# Suppressor front in a 56 µm deep annular via

**Problem.** An annular via with copper walls has depth $H=$ 56 µm, inner radius $r_i=$ 3 µm and outer radius $r_o=$ 8 µm. At time $t=0$ it is filled with polymer-free electrolyte, its walls are bare, and its mouth meets a stirred bath that holds the polymer concentration there at $C_0=$ 10⁻³ mol/m³. For the model polymer, assume a diffusion coefficient $D=$ 5 × 10⁻¹¹ m²/s and a saturation coverage $G=$ 10⁻⁷ mol/m² on both walls.

Find the time at which the suppressed zone reaches depth $H$, and the time at which it reaches $H/2$.

**Premises.** Adsorption is rapid and irreversible, the concentration is uniform across the gap, and the walls do not move. Depth $x$ is measured from the mouth. The walls are saturated down to the front at $x=z(t)$ and bare below it.

## Step 1: The supply

*Pause: what is the concentration at the front, and what profile leads to it?*

Bare wall captures polymer as it arrives, so $C(z)=0$. Behind the front the walls are full and take up nothing. If the change in dissolved polymer is neglected (Step 4 checks this), the flux is the same at every depth there, and the profile is linear:

$$C(x)=C_0\left(1-\frac{x}{z}\right),\qquad J=-D\frac{dC}{dx}=\frac{DC_0}{z}.$$

## Step 2: The demand

*Pause: which length describes the annulus, a radius or the gap?*

Polymer enters through the cross-section $A=\pi(r_o^2-r_i^2)$ and covers walls of total perimeter $P=2\pi(r_o+r_i)$. Hence

$$\frac{A}{P}=\frac{r_o-r_i}{2}=\frac{w}{2},$$

where $w=r_o-r_i$ is the gap, here 5 µm. For a plain cylinder of radius $a$, $A/P=a/2$, so $a$ takes the place of $w$ in what follows.

## Step 3: The front

*Pause: the flux falls as $1/z$. How does $z$ grow with time?*

The polymer supplied in $dt$ saturates a new strip $dz$:

$$A\,\frac{DC_0}{z}\,dt=PG\,dz\quad\Rightarrow\quad z\,dz=\frac{wDC_0}{2G}\,dt.$$

Integration from $z=0$ at $t=0$ gives

$$z(t)=\sqrt{\frac{wDC_0t}{G}},\qquad t_H=\frac{GH^2}{wDC_0}.$$

## Step 4: The neglected polymer

*Pause: how much polymer is dissolved in the suppressed zone, compared with the amount on its walls?*

The linear profile has mean concentration $C_0/2$, so

$$\frac{\text{dissolved}}{\text{adsorbed}}=\frac{A z C_0/2}{P z G}=\frac{wC_0}{4G}.$$

Here the ratio is 0.0125. The neglect therefore rests on $G\gg wC_0$.

## Step 5: The numbers

The numerator is

$GH^2$ = (10⁻⁷ mol/m²) × (5.60 × 10⁻⁵ m)² = 3.14 × 10⁻¹⁶ mol.

The denominator is

$wDC_0$ = (5.00 × 10⁻⁶ m) × (5 × 10⁻¹¹ m²/s) × (10⁻³ mol/m³) = 2.50 × 10⁻¹⁹ mol/s.

Their quotient is a time:

**$t_H$ = 1250 s.**

*Pause: does the front reach half depth at half this time?*

No. Since $t\propto z^2$, it reaches $H/2$ at $t_H/4$:

**$t_{H/2}$ = 314 s.**

The lower half of the sidewalls thus takes three times as long to cover as the upper half. Both times belong to the model polymer with the assumed $D$ and $G$.

The arrival time $t$ of the front is plotted against its depth $z$, from the mouth down to $H$, for $w=$ 5 µm, $C_0=$ 10⁻³ mol/m³, $D=$ 5 × 10⁻¹¹ m²/s and $G=$ 10⁻⁷ mol/m². The curve steepens with depth: it climbs to $t_{H/2}$ over the upper half of the via, and three times as far again, to $t_H$, over the lower half.

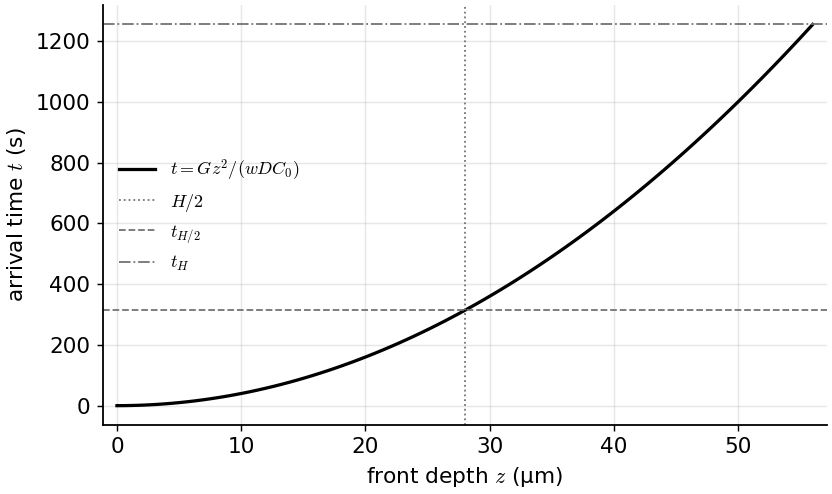

